# The longest whisker in a large lognormal population

A tin-plated shipment carries $N$ whiskers, and the longest of them sets the largest gap that a whisker can bridge. This guide derives the length of that longest whisker and its spread from shipment to shipment. At each **Predict** line, cover what follows, write down your own next step, and then compare.

## 1. Premises and conventions

1. The number $N$ of whiskers is fixed.
2. The lengths $L_1,\dots,L_N$ are independent and follow one common law.
3. With a reference length $\ell_0$, the quantity $\ln(L_i/\ell_0)$ is normal with mean $m$ and standard deviation $s>0$.

The reference length makes the argument of the logarithm a pure number. Since the median of a normal variable is its mean, the median whisker length is $\ell_0e^{m}$.

Write $\ln$ for the natural logarithm and define
$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad Q(z)=\int_z^\infty\varphi(t)\,dt .$$
Thus $Q(z)$ is the probability that a standard normal variable exceeds $z$.

The Gumbel law with location $a$ and scale $b$ is taken in the form
$$P(Y\le y)=\exp\!\left[-e^{-(y-a)/b}\right].$$
The scale $b$ is the divisor in the exponent, not the standard deviation.

## 2. Turn lengths into standard scores

Each length has a score $Z_i=[\ln(L_i/\ell_0)-m]/s$, which is standard normal by premise 3. Solving for the length gives
$$L_i=\ell_0\,e^{m+sZ_i}.$$

**Predict.** Does the longest whisker also have the largest score?

It does, because $s>0$ makes the right side an increasing function of $Z_i$. With $Z_{\max}$ the largest score,
$$L_{\max}=\ell_0\,e^{m+sZ_{\max}}.$$
The problem is now one about standard normal variables, and $m$ and $s$ return at the end.

**Predict.** What is the probability that $Z_{\max}$ does not exceed $z$?

The maximum stays at or below $z$ when every score does. Each score does so with probability $1-Q(z)$, and independence multiplies the probabilities:
$$P(Z_{\max}\le z)=[1-Q(z)]^N. \tag{1}$$

## 3. Give "the longest expected" a meaning

The expected number of scores above $z$ is the sum of $N$ equal probabilities, $NQ(z)$. Define the characteristic score $u_N$ as the level above which one score is expected:
$$NQ(u_N)=1. \tag{2}$$
The function $Q$ is continuous and strictly decreasing from 1 to 0, so for $N>1$ this equation has one solution. The corresponding length $\ell_0e^{m+su_N}$ is the characteristic maximum.

**Predict.** Is the longest whisker certain to reach this length?

It is not. Inserting (2) into (1) gives $P(Z_{\max}\le u_N)=(1-1/N)^N$, which tends to $1/e$ as $N\to\infty$. The probability that the longest whisker exceeds the characteristic maximum therefore tends to $1-1/e$.

## 4. Bound the normal tail

Equation (2) contains an integral. To solve it for large $N$, enclose $Q$ between two elementary functions.

**Predict.** In the integral for $Q(z)$ with $z>0$, the variable satisfies $t\ge z$. Which factor, at least 1, makes the integrand easy to integrate?

The factor is $t/z$, because $t\varphi(t)$ is the derivative of $-\varphi(t)$:
$$Q(z)<\int_z^\infty\frac{t}{z}\varphi(t)\,dt=\frac{\varphi(z)}{z}.$$

For a lower bound, differentiate a trial function with $\varphi'(t)=-t\varphi(t)$:
$$\frac{d}{dt}\left[\left(\frac1t-\frac1{t^3}\right)\varphi(t)\right]
=\left(-\frac1{t^2}+\frac3{t^4}-1+\frac1{t^2}\right)\varphi(t)
=-\left(1-\frac3{t^4}\right)\varphi(t).$$
The trial function vanishes at infinity. Integration from $z$ to infinity gives
$$\left(\frac1z-\frac1{z^3}\right)\varphi(z)=\int_z^\infty\left(1-\frac3{t^4}\right)\varphi(t)\,dt<Q(z).$$
Both bounds combine into
$$Q(z)=\frac{\varphi(z)}{z}\,[1-\varepsilon(z)],\qquad 0<\varepsilon(z)<\frac1{z^2}. \tag{3}$$
Hence $\varepsilon(z)\to0$ as $z\to\infty$.

## 5. Solve for the characteristic score

As $N$ grows, (2) requires $Q(u_N)=1/N\to0$, and therefore $u_N\to\infty$. Take $N$ large enough that $u_N>1$, and write $u$ for $u_N$.

**Predict.** Insert (3) into (2) and take the logarithm. Which term grows fastest with $u$?

The result is
$$\frac{u^2}{2}+\ln u+\frac12\ln(2\pi)+r=\ln N,\qquad r=-\ln[1-\varepsilon(u)]\to0. \tag{4}$$
The quadratic term grows fastest. Keeping it alone suggests the first estimate
$$q=\sqrt{2\ln N},\qquad\text{so that}\qquad \ln N=\frac{q^2}{2}.$$
To justify this estimate, multiply (4) by $2/u^2$:
$$\frac{q^2}{u^2}=1+\frac{2\ln u+\ln(2\pi)+2r}{u^2}\longrightarrow1.$$
Thus $u/q\to1$.

A ratio that tends to 1 does not yet fix the difference. Set $u=q-\delta$. Equation (4) gives
$$q^2-u^2=2\ln u+\ln(2\pi)+2r,$$
and factoring the left side into $(q-u)(q+u)$ gives
$$\delta=\frac{2\ln u+\ln(2\pi)+2r}{q+u}.$$
The denominator exceeds $u$, and $(\ln u)/u\to0$, so $\delta\to0$.

**Predict.** Now expand $u^2=(q-\delta)^2$ in (4). What remains after $q^2/2$ cancels?

There remains
$$q\delta=\ln u+\frac12\ln(2\pi)+r+\frac{\delta^2}{2}.$$
On the right, $r$ and $\delta^2/2$ tend to zero. Moreover $\ln u=\ln q+\ln(u/q)$, and $\ln(u/q)\to0$. Define
$$c=\ln q+\frac12\ln(2\pi)=\ln\!\left(q\sqrt{2\pi}\right).$$
Then $q\delta-c\to0$.

The constant $c$ can be written in terms of $N$. From $\ln q=\tfrac12\ln(2\ln N)=\tfrac12[\ln2+\ln(\ln N)]$,
$$c=\frac12\left[\ln(\ln N)+\ln2+\ln(2\pi)\right]=\frac12\left[\ln(\ln N)+\ln(4\pi)\right].$$
Replacing $\delta$ by $c/q$ gives the explicit score
$$\boxed{\,z_N=q-\frac{\ln(\ln N)+\ln(4\pi)}{2q},\qquad q=\sqrt{2\ln N}\,} \tag{5}$$

Its distance from the solution of (2) obeys
$$q(u_N-z_N)=c-q\delta\longrightarrow0. \tag{6}$$
The error in $z_N$ therefore vanishes faster than $1/q$. The next section shows why this is the precision that matters.

The plot below shows the first estimate $q$, the explicit score $z_N$ and the numerical solution $u_N$ of (2) against the number of whiskers. The first estimate stays clearly too high over the whole range, and its distance from $u_N$ shrinks only slowly. The explicit score lies slightly above $u_N$ at small $N$ and nearly coincides with it at large $N$.

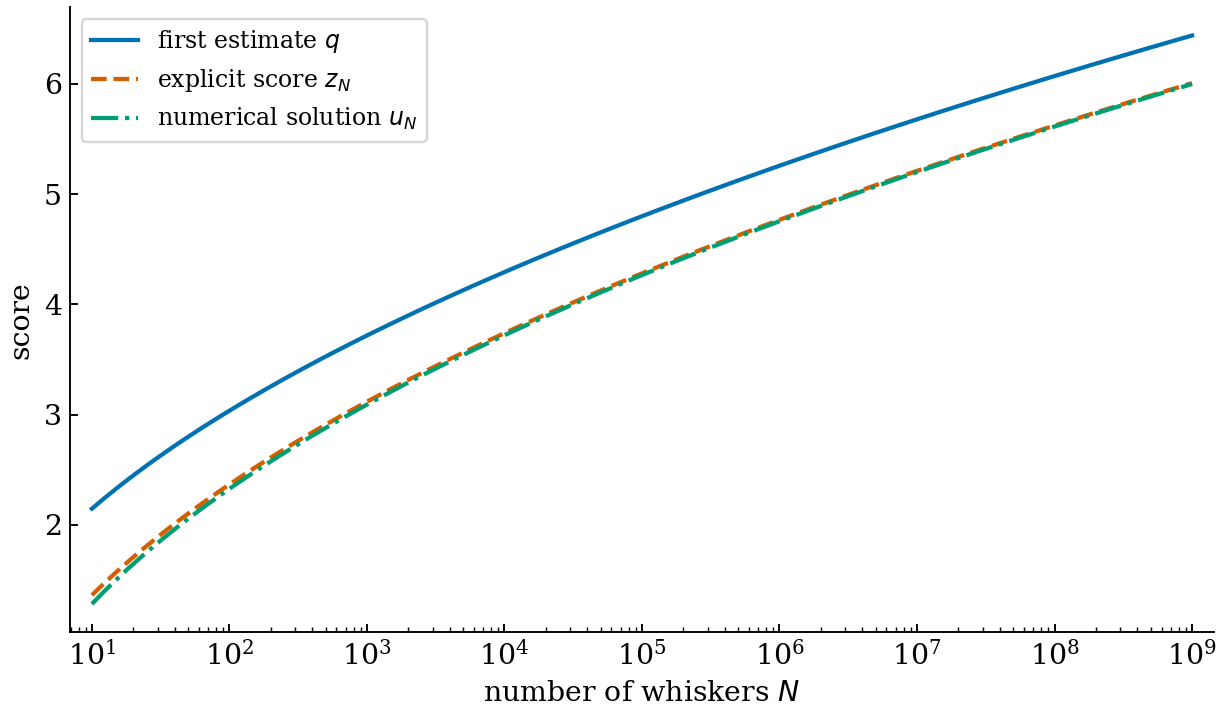

## 6. Find the spread of the maximum

The maximum varies between shipments drawn from the same population. To find its spread, examine scores near $z_N$.

**Predict.** Near $z=q$, by how much must $z$ rise to reduce $e^{-z^2/2}$ by about a factor $e$?

The derivative of $z^2/2$ at $q$ is $q$, so a rise of $1/q$ increases the exponent by 1 to first order. This suggests the scaled variable $x$ in
$$z=z_N+\frac{x}{q}=q-\frac{c-x}{q},$$
where $x$ is any fixed real number. Squaring gives
$$\frac{z^2}{2}=\frac{q^2}{2}-(c-x)+\frac{(c-x)^2}{2q^2}.$$

**Predict.** Multiply $\varphi(z)/z$ by $N$. Which factors cancel?

Since $N=e^{q^2/2}$, the factor $N$ cancels $e^{-q^2/2}$. Since $e^c=q\sqrt{2\pi}$, the normalisation $1/\sqrt{2\pi}$ also cancels, and
$$N\frac{\varphi(z)}{z}=e^{-x}\,\frac qz\,\exp\!\left[-\frac{(c-x)^2}{2q^2}\right]. \tag{7}$$
The constant $c$ grows like $\ln q$, so $(c-x)/q\to0$. The last exponential then tends to 1, and so does $q/z$. With (3),
$$NQ\!\left(z_N+\frac xq\right)\longrightarrow e^{-x}. \tag{8}$$

**Predict.** How does this expected count determine the probability in (1)?

Take the logarithm of (1). For $0\le Q\le\tfrac12$, the series of the logarithm gives
$$Q\le-\ln(1-Q)=Q+\frac{Q^2}{2}+\frac{Q^3}{3}+\dots\le Q+\frac{Q^2}{2(1-Q)}\le Q+Q^2.$$
Multiplication by $N$ encloses $-N\ln(1-Q)$ between $NQ$ and $NQ+NQ^2$. By (8), $NQ\to e^{-x}$ while $Q\to0$, so $NQ^2=(NQ)Q\to0$. Both bounds tend to $e^{-x}$, and therefore
$$P\!\left(Z_{\max}\le z_N+\frac xq\right)\longrightarrow\exp\!\left(-e^{-x}\right). \tag{9}$$
This is the Gumbel law with location 0 and scale 1 for the variable $q(Z_{\max}-z_N)$. By (6), replacing $z_N$ by $u_N$ shifts this variable by an amount that tends to zero.

## 7. Return to whisker lengths

Section 2 gave $\ln(L_{\max}/\ell_0)=m+sZ_{\max}$.

**Predict.** What do multiplication by $s$ and addition of $m$ do to the location and scale?

The location $z_N$ becomes $m+sz_N$, and the scale $1/q$ becomes $s/q$. For large $N$, the approximation supplied by (9) is
$$\boxed{\,P(L_{\max}\le\ell)\approx\exp\!\left[-\left(\frac{\ell}{\ell_N}\right)^{-q/s}\right],\qquad \ell_N=\ell_0\,e^{m+sz_N}\,} \tag{10}$$
To see the power, set $\ell=\ell_Ne^{sx/q}$, which gives $e^{-x}=(\ell/\ell_N)^{-q/s}$. The length $\ell_N$ is the explicit characteristic maximum, and the logarithm of the longest length has Gumbel scale $s/q$.

Three consequences follow from (10).

**Quantiles.** Let $\ell_p$ be the length that the longest whisker stays below with probability $p$. Setting (10) equal to $p$ and solving gives
$$\ell_p=\ell_N\,(-\ln p)^{-s/q}. \tag{11}$$

**Mean length.** The characteristic maximum is defined by an expected count, so the mean of $L_{\max}$ needs its own calculation. Under (10), $L_{\max}=\ell_Ne^{sx/q}$, where $x$ has density $e^{-x}\exp(-e^{-x})$. The substitution $t=e^{-x}$ turns this density into $e^{-t}$ on $t>0$, and for $s<q$
$$\langle L_{\max}\rangle\approx\ell_N\int_0^\infty t^{-s/q}e^{-t}\,dt=\ell_N\,\Gamma\!\left(1-\frac sq\right). \tag{12}$$
The condition $s<q$ makes the integral converge at $t=0$.

**Several shipments.** Consider $k$ independent shipments, each with $N$ whiskers.

**Predict.** What happens to (10) when the longest whisker of all $k$ shipments is sought?

The right side is raised to the power $k$, which multiplies its exponent by $k$. Since
$$k\left(\frac{\ell}{\ell_N}\right)^{-q/s}=\left(\frac{\ell}{k^{s/q}\ell_N}\right)^{-q/s},$$
the characteristic maximum is multiplied by $k^{s/q}$.

## 8. Numerical illustration: a shipment of tin-plated components

The shipment carries $N=$ 10⁶ whiskers. The model has an assumed median length $\ell_0e^m=$ 20 µm and an assumed logarithmic standard deviation $s=$ 0.8. The lengths below belong to this model population.

**Predict.** Which quantity should be calculated first?

Start with $q$, since both the location and the scale need it:

- The first estimate is $q=\sqrt{2\ln N}=$ 5.257.
- The correction is $[\ln(\ln N)+\ln(4\pi)]/(2q)=$ 0.4905.
- The explicit score is $z_N=$ 4.766, while numerical solution of (2) gives $u_N=$ 4.753.
- The Gumbel scale of the logarithm is $s/q=$ 0.152.

The explicit characteristic maximum is the median length times $e^{sz_N}$, or 906 µm. The expected number of whiskers above it is $NQ(z_N)=$ 0.940, close to the value 1 that defines $u_N$.

The table compares the large-$N$ formulas with numerical evaluation at the stated $N$. The last column uses (2) for the characteristic maximum and (1) for the other rows.

| Quantity for the longest whisker | Large-$N$ formula (µm) | Numerical, stated $N$ (µm) |
|---|---:|---:|
| Characteristic maximum | 906 | 896 |
| Median, $p=1/2$ | 957 | 951 |
| Quantile, $p=$ 0.95 | 1420 | 1410 |
| Mean | 1010 | 999 |

The largest relative difference between the two values in a row is 1.0 %. For a planner who accepts a probability 0.95 that no whisker in the shipment exceeds the chosen length, (11) sets that length at 1420 µm. For 10 such shipments taken together, the characteristic maximum grows by the factor $k^{s/q}=$ 1.42, to 1290 µm.